# Species of the overtones of a degenerate mode, worked down to $3\nu_3$ of SF$_6$

I want the symmetry species of every state in which a $d$-fold degenerate harmonic mode holds $v$ quanta and all other modes hold none. My premises are a rigid equilibrium geometry with a finite point group and a harmonic potential. Conventions:

- $q_1,\dots,q_d$ are the dimensionless real normal coordinates of the mode, and $n_1,\dots,n_d$ its quantum numbers, with $v=n_1+\dots+n_d$.
- $D(R)$ is the $d\times d$ matrix of the operation $R$ on these coordinates, and $\chi(R)=\mathrm{Tr}\,D(R)$.
- $\chi_v(R)$ is the character of the whole level $v$, so $\chi_0=1$ and $\chi_1=\chi$. I set $\chi_{-1}=0$.
- $F$ denotes a threefold species.

An operation permutes equivalent atoms and rotates or reflects displacements, so it preserves the length of the mass-weighted displacement vector. It also preserves the potential, so it maps the space of one degenerate frequency onto itself. Hence $D(R)$ is a real orthogonal matrix.

## Problem 1. From the matrix to the character of a level

**Show that, for $|t|<1$,**
$$\sum_{v=0}^{\infty}\chi_v(R)\,t^v=\frac{1}{\det(1-tD(R))}.$$

**Solution.** I let $R$ act on wavefunctions by $(O_Rf)(q)=f(D^{-1}q)$. The creation operators are $a_j^\dagger=(q_j-\partial/\partial q_j)/\sqrt2$. Since $D$ is orthogonal, $q_j$ and $\partial/\partial q_j$ transform alike, and
$$O_R\,a_j^\dagger\,O_R^{-1}=\sum_i D_{ij}\,a_i^\dagger .$$
The ground state is proportional to $\exp(-\sum_i q_i^2/2)$. It depends on the length of $q$ alone, so $O_R$ leaves it unchanged. The same argument makes the ground-state factors of all other modes totally symmetric.

An orthogonal matrix can be diagonalised by a unitary matrix $U$, with $DU=U\Lambda$ and eigenvalues $\lambda_k$ of modulus 1. I define $b_k^\dagger=\sum_j a_j^\dagger U_{jk}$, which gives
$$O_R\,b_k^\dagger\,O_R^{-1}=\lambda_k b_k^\dagger .$$
The products $(b_1^\dagger)^{m_1}\cdots(b_d^\dagger)^{m_d}$ with $m_1+\dots+m_d=v$, applied to the ground state, form a basis of level $v$. Each basis state is multiplied by $\lambda_1^{m_1}\cdots\lambda_d^{m_d}$. The trace is therefore
$$\chi_v(R)=\sum_{m_1+\dots+m_d=v}\lambda_1^{m_1}\cdots\lambda_d^{m_d}.$$
Multiplying by $t^v$ and summing over $v$ removes the constraint on the $m_k$. What remains is a product of geometric series:
$$\sum_v\chi_v t^v=\prod_{k=1}^d\frac{1}{1-\lambda_kt}=\frac1{\det(1-tD)}.$$

The creation operators commute, so a level is a symmetric power of the fundamental. The full direct product of $v$ copies has $d^v$ dimensions, and for $d>1$ and $v>1$ it contains more functions than the level has states.

## Problem 2. Recursions that need characters alone

**Eliminate the eigenvalues for $d=2$ and $d=3$, so that $\chi_v$ follows from a character table.**

**Solution.** Because $D$ is a representation, $\mathrm{Tr}\,D(R)^v=\chi(R^v)$. Summing over $v$ from 0, with $\chi(R^0)=d$, I get
$$\sum_{v=0}^\infty\chi(R^v)t^v=\sum_{k=1}^d\frac1{1-\lambda_kt}.$$

*Twofold mode.* Over a common denominator the right-hand side is
$$\frac{2-(\lambda_1+\lambda_2)t}{(1-\lambda_1t)(1-\lambda_2t)}=(2-\chi t)\sum_v\chi_vt^v .$$
Comparing the coefficients of $t^v$ gives $\chi(R^v)=2\chi_v-\chi\chi_{v-1}$, or
$$\boxed{\chi_v(R)=\tfrac12\left[\chi(R)\,\chi_{v-1}(R)+\chi(R^v)\right]}\qquad(d=2,\ v\ge1).$$

*Threefold mode.* I write $e_2=\lambda_1\lambda_2+\lambda_1\lambda_3+\lambda_2\lambda_3$. The three numerators $(1-\lambda_it)(1-\lambda_jt)$ add up to $3-2\chi t+e_2t^2$, so
$$\chi(R^v)=3\chi_v-2\chi\chi_{v-1}+e_2\chi_{v-2}.$$
Squaring $\chi=\lambda_1+\lambda_2+\lambda_3$ gives $\chi(R)^2=\chi(R^2)+2e_2$. With $e_2$ eliminated,
$$\boxed{\chi_v(R)=\tfrac13\left\{2\chi(R)\chi_{v-1}(R)+\tfrac12\left[\chi(R^2)-\chi(R)^2\right]\chi_{v-2}(R)+\chi(R^v)\right\}}$$
for $d=3$ and $v\ge1$. At $v=2$ both recursions reduce to
$$\chi_2(R)=\tfrac12\left[\chi(R)^2+\chi(R^2)\right].$$

The number of times a species $\Gamma$ occurs then follows from the orthogonality of characters. For a group of $h$ operations,
$$n_\Gamma=\frac1h\sum_R\chi_\Gamma(R)^*\,\chi_v(R).$$

## Problem 3. A twofold mode in $C_{3v}$

**Find the species of $2\nu$ and $3\nu$ for a mode of species $E$ in a pyramidal XY$_3$ model molecule. Explain the result for $3\nu$ with the label $l$ of a twofold mode.**

**Solution.** The powers of the operations are needed first. For $C_3$, the square is again a threefold rotation and the cube is the identity. For $\sigma_v$, the square is the identity and the cube is $\sigma_v$.

| | $E$ | $2C_3$ | $3\sigma_v$ |
|---|---|---|---|
| $\chi(R)$ | 2 | −1 | 0 |
| $\chi(R^2)$ | 2 | −1 | 2 |
| $\chi(R^3)$ | 2 | 2 | 0 |
| $\chi_2(R)$ | 3 | 0 | 1 |
| $\chi_3(R)$ | 4 | 1 | 0 |

With $h=6$, the row $\chi_2$ contains $A_1$ with multiplicity $(3+0+3)/6=1$, $A_2$ with $(3+0-3)/6=0$, and $E$ with $(6+0+0)/6=1$. The row $\chi_3$ contains $A_1$ and $A_2$ with $(4+2)/6=1$ each, and $E$ with $(8-2)/6=1$. Thus
$$2\nu(E)=A_1+E,\qquad 3\nu(E)=A_1+A_2+E .$$

For a rotation of the pair $(q_1,q_2)$ through $\varphi$, the eigenvalues are $e^{\pm i\varphi}$. Problem 1 then gives
$$\chi_v=\sum_{l}e^{il\varphi},\qquad l=v,\,v-2,\,\dots,\,-v .$$
For $v=3$ the pair $l=\pm3$ has character 2 under $C_3$, where $\varphi=2\pi/3$. A reflection exchanges $l$ and $-l$, so the pair has character 0 under $\sigma_v$. The characters $(2,2,0)$ are those of $A_1+A_2$. The pair $l=\pm1$ has the characters $(2,-1,0)$ of $E$.

## Problem 4. Number of states and $l$ for a threefold mode

**Show that level $v$ of a threefold mode has $(v+1)(v+2)/2$ states, and that they carry the vibrational angular momenta $l=v,v-2,\dots$ down to 1 or 0, each once.**

**Solution.** For the identity, the generating function is
$$\frac1{(1-t)^3}=\sum_v\frac{(v+1)(v+2)}2\,t^v ,$$
and this gives the number of states.

The harmonic Hamiltonian of the mode depends on the lengths of $q$ and of its momentum. It is unchanged by every rotation in the space of $(q_1,q_2,q_3)$, not just by those that belong to the point group. Level $v$ is therefore a representation of the full rotation group of this space, and its characters fix its content.

A rotation through $\varphi$ has the eigenvalues $1,e^{i\varphi},e^{-i\varphi}$. The multiplet $l$ has the character
$$\chi^{(l)}(\varphi)=\sum_{m=-l}^{l}e^{im\varphi}.$$
I split this sum into $m=l,l-2,\dots,-l$ and $m=l-1,l-3,\dots,-(l-1)$. By Problem 3 these two parts are the twofold characters of levels $l$ and $l-1$. Their generating functions add up to
$$\sum_{l=0}^\infty\chi^{(l)}t^l=\frac{1+t}{(1-te^{i\varphi})(1-te^{-i\varphi})}.$$
Since $1/(1-t)=(1+t)/(1-t^2)$, the threefold generating function factorises:
$$\sum_v\chi_vt^v=\frac1{1-t^2}\sum_{l=0}^\infty\chi^{(l)}t^l=\left(1+t^2+t^4+\dots\right)\sum_{l=0}^\infty\chi^{(l)}t^l .$$
The coefficient of $t^v$ is $\chi^{(v)}+\chi^{(v-2)}+\dots$, which proves the claim.

If $D$ has determinant −1, then $-D$ is a rotation. Reversing all $\lambda_k$ multiplies $\chi_v$ by $(-1)^v$, so all states of a level share the parity $(-1)^v$ under $q\to-q$.

## Problem 5. A first threefold case: $2\nu(F_2)$ in $T_d$

**Reduce the first overtone of an $F_2$ mode of a tetrahedral XY$_4$ model molecule and distribute the species over $l$.**

**Solution.** The squares of the operations in the classes $E,8C_3,3C_2,6S_4,6\sigma_d$ lie in the classes $E,8C_3,E,3C_2,E$.

| | $E$ | $8C_3$ | $3C_2$ | $6S_4$ | $6\sigma_d$ |
|---|---|---|---|---|---|
| $\chi(R)$ | 3 | 0 | −1 | −1 | 1 |
| $\chi(R^2)$ | 3 | 0 | 3 | −1 | 3 |
| $\chi_2(R)$ | 6 | 0 | 2 | 0 | 2 |

With $h=24$ the multiplicities are

- $A_1$: $(6+6+12)/24=1$
- $A_2$: $(6+6-12)/24=0$
- $E$: $(12+12)/24=1$
- $F_1$: $(18-6-12)/24=0$
- $F_2$: $(18-6+12)/24=1$

so
$$2\nu(F_2)=A_1+E+F_2 .$$
The six states have $l=0$ and $l=2$. The state $l=0$ is created by $\sum_i(a_i^\dagger)^2$, which every orthogonal $D$ leaves unchanged, so it is $A_1$. The five states with $l=2$ are $E+F_2$.

## Problem 6. The species of $3\nu_3$ of SF$_6$

**Take SF$_6$ with an octahedral equilibrium geometry, point group $O_h$, and let $\nu_3$ denote a mode of species $F_{1u}$. Find the species of $3\nu_3$ and the components that symmetry admits in infrared and Raman transitions from the ground state.**

**Solution.** An $F_{1u}$ set transforms like the vector $(x,y,z)$, so $D(i)=-1$. Every improper operation of $O_h$ is $i$ times a rotation, and by Problem 4 its character in level 3 is minus that of the rotation. A gerade species thus gets cancelling contributions from the two halves of the group. For an ungerade species the two halves contribute equally, and the mean over the 24 rotations suffices.

I apply the threefold recursion to each class of rotations. $C_2$ lies along a fourfold axis, and $C_2'$ lies between two of them.

| | $E$ | $8C_3$ | $6C_2'$ | $6C_4$ | $3C_2$ |
|---|---|---|---|---|---|
| $\chi(R)$ | 3 | 0 | −1 | 1 | −1 |
| $\chi(R^2)$ | 3 | 0 | 3 | −1 | 3 |
| $\chi(R^3)$ | 3 | 3 | −1 | 1 | −1 |
| $\chi_2(R)$ | 6 | 0 | 2 | 0 | 2 |
| $\chi_3(R)$ | 10 | 1 | −2 | 0 | −2 |

As an example, the column $C_2'$ gives
$$\chi_3=\tfrac13\left[2(-1)(2)+\tfrac12(3-1)(-1)+(-1)\right]=-2 .$$

The reduction uses the characters of the ungerade species for the same rotations:

| | $E$ | $8C_3$ | $6C_2'$ | $6C_4$ | $3C_2$ | multiplicity in $\chi_3$ |
|---|---|---|---|---|---|---|
| $A_{1u}$ | 1 | 1 | 1 | 1 | 1 | $(10+8-12+0-6)/24=0$ |
| $A_{2u}$ | 1 | 1 | −1 | −1 | 1 | $(10+8+12+0-6)/24=1$ |
| $E_u$ | 2 | −1 | 0 | 0 | 2 | $(20-8+0+0-12)/24=0$ |
| $F_{1u}$ | 3 | 0 | −1 | 1 | −1 | $(30+0+12+0+6)/24=2$ |
| $F_{2u}$ | 3 | 0 | 1 | −1 | −1 | $(30+0-12+0+6)/24=1$ |

Hence
$$\boxed{3\nu_3(F_{1u})=A_{2u}+2F_{1u}+F_{2u}}$$
with $1+6+3=10$ states, as Problem 4 requires.

The ground state is $A_{1g}$ and the electric dipole is $F_{1u}$, so symmetry admits infrared transitions to the two $F_{1u}$ components and forbids those to $A_{2u}$ and $F_{2u}$. The polarisability is gerade. Its matrix element between the ground state and any state of $3\nu_3$ vanishes, so no component is Raman allowed from the ground state.

## Problem 7. The states themselves and their infrared amplitudes

**Assign $l$ to the species of $3\nu_3$. Then find the infrared amplitudes of the two $F_{1u}$ components for harmonic states and a dipole expanded to third order in $q$.**

**Solution.** I write $x,y,z$ for the three commuting creation operators. The ten cubic monomials combine into

- $A_{2u}$: $xyz$
- $F_{2u}$: $x(y^2-z^2)$ and its two cyclic partners
- $F_{1u}$: $x^3$ and its partners
- $F_{1u}$: $x(y^2+z^2)$ and its partners

The combination $x(x^2+y^2+z^2)$ is a vector times a scalar, so it has $l=1$. The other seven states have $l=3$:
$$l=1:\ F_{1u},\qquad l=3:\ A_{2u}+F_{1u}+F_{2u}.$$

Next I normalise. With kets $|n_xn_yn_z\rangle$, $x^3$ creates $\sqrt6\,|300\rangle$, and $xy^2$ creates $\sqrt2\,|120\rangle$. Setting $|s\rangle=(|120\rangle+|102\rangle)/\sqrt2$, I find the $x$ partners
$$|u_1\rangle=\sqrt{\tfrac35}\,|300\rangle+\sqrt{\tfrac25}\,|s\rangle,\qquad |u_3\rangle=\sqrt{\tfrac25}\,|300\rangle-\sqrt{\tfrac35}\,|s\rangle$$
for $l=1$ and $l=3$.

A dipole term linear in $q$ changes $v$ by one and gives no amplitude from $v=0$ to $v=3$. Quadratic terms in the $q$ of this mode are gerade and cannot occur in a dipole component. The cubic terms of $\mu_x$ must again form an $F_{1u}$ set, and there are two of these:
$$\mu_x^{(3)}=c_1q_x^3+c_2q_x(q_y^2+q_z^2).$$
From $q=(a+a^\dagger)/\sqrt2$ follow $\langle300|q_x^3|000\rangle=\sqrt3/2$ and $\langle120|q_xq_y^2|000\rangle=1/2$. Therefore
$$\langle u_1|\mu_x|000\rangle=\frac{3c_1+2c_2}{2\sqrt5},\qquad \langle u_3|\mu_x|000\rangle=\frac{\sqrt6\,(c_1-c_2)}{2\sqrt5}.$$
For $c_1=c_2$ the cubic dipole is a vector times $q_x^2+q_y^2+q_z^2$, and all the amplitude goes to $l=1$.

## Problem 8. How the ten states of $3\nu_3$ split

**The harmonic level is tenfold degenerate. Add the octahedral model term**
$$H'=B\,(n_x^2+n_y^2+n_z^2)+g\,L^2,$$
**where $L^2$ has the eigenvalues $l(l+1)$, and $B$ and $g$ are in wavenumber units. Find the levels and the infrared share of each $F_{1u}$ level for $c_1=c_2$.**

**Solution.** The operations of $O_h$ permute the axes and reverse their signs, so both terms are invariant. Both also conserve $v$, and the problem stays within the ten states. An invariant operator couples equal species and equal partners alone. The species found above thus reduce the $10\times10$ matrix to two numbers and one $2\times2$ block.

The states $A_{2u}$ have $(n_x,n_y,n_z)=(1,1,1)$. The states $F_{2u}$ are built from permutations of $(2,1,0)$. Both have $l=3$, so
$$E(A_{2u})=3B+12g,\qquad E(F_{2u})=5B+12g .$$

For $F_{1u}$ I use $L^2=12-10\,|u_1\rangle\langle u_1|$. In the basis $|300\rangle,|s\rangle$ this gives
$$H'=\begin{pmatrix}9B+6g&-2\sqrt6\,g\\-2\sqrt6\,g&5B+8g\end{pmatrix},$$
$$E_\pm(F_{1u})=7(B+g)\pm S,\qquad S=\sqrt{4B^2-4Bg+25g^2}.$$
The trace provides a check. The sum over all ten states is $60B+90g$, both from these levels and from the diagonal elements of $H'$.

For $c_1=c_2$ the infrared strength, taken as the squared dipole amplitude, follows the share of $|u_1\rangle$ in each eigenstate. The projector on the upper state is $(H'-E_-)/(E_+-E_-)$. With $\langle u_1|H'|u_1\rangle=\tfrac{37}5B+2g$, the upper level has the share
$$w_+=\frac12+\frac{2B/5-5g}{2S},$$
and the lower level has $w_-=1-w_+$.

For a numerical case I assume $B=$ 0.5 cm$^{-1}$ and $g=$ 0.1 cm$^{-1}$. The levels, counted from the harmonic position of $3\nu_3$, are then those of the model, not measured levels of SF$_6$:

| species | states | shift / cm$^{-1}$ | share of infrared strength |
|---|---|---|---|
| $A_{2u}$ | 1 | 2.700 | 0 |
| $F_{1u}$, lower | 3 | 3.175 | 0.646 |
| $F_{2u}$ | 3 | 3.700 | 0 |
| $F_{1u}$, upper | 3 | 5.225 | 0.354 |

The ten states form four levels, with the degeneracies 1, 3, 3 and 3 that $A_{2u}+2F_{1u}+F_{2u}$ prescribes. Two of them are reached in the infrared. The term in $B$ mixes $l=1$ with $l=3$ inside $F_{1u}$, so both $F_{1u}$ levels carry strength even though the cubic dipole by itself reaches $l=1$ alone.

$B$ runs from 0 to the tabulated case in the plot of the four level shifts, with $g$ held at 0.1 cm$^{-1}$. At $B=0$ the levels merge into the multiplets $l=1$ (below) and $l=3$ (above), and with increasing $B$ the upper one splits into three. The lower $F_{1u}$ level starts as the lowest of all and crosses $A_{2u}$ at $B=3g$, here 0.3 cm$^{-1}$.

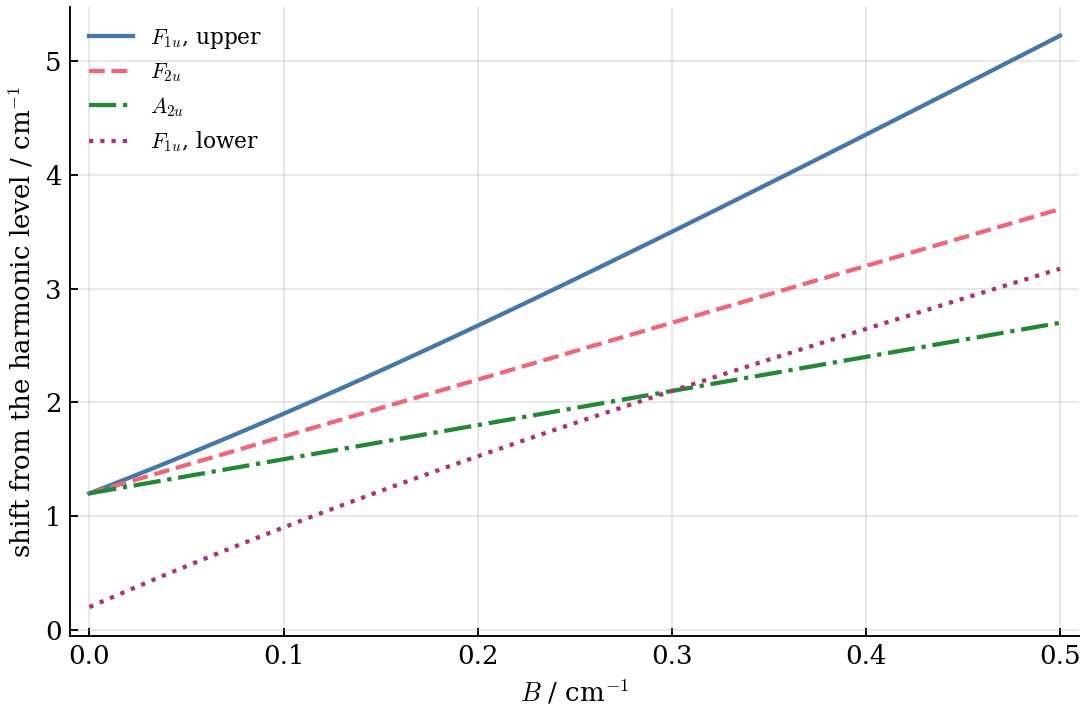

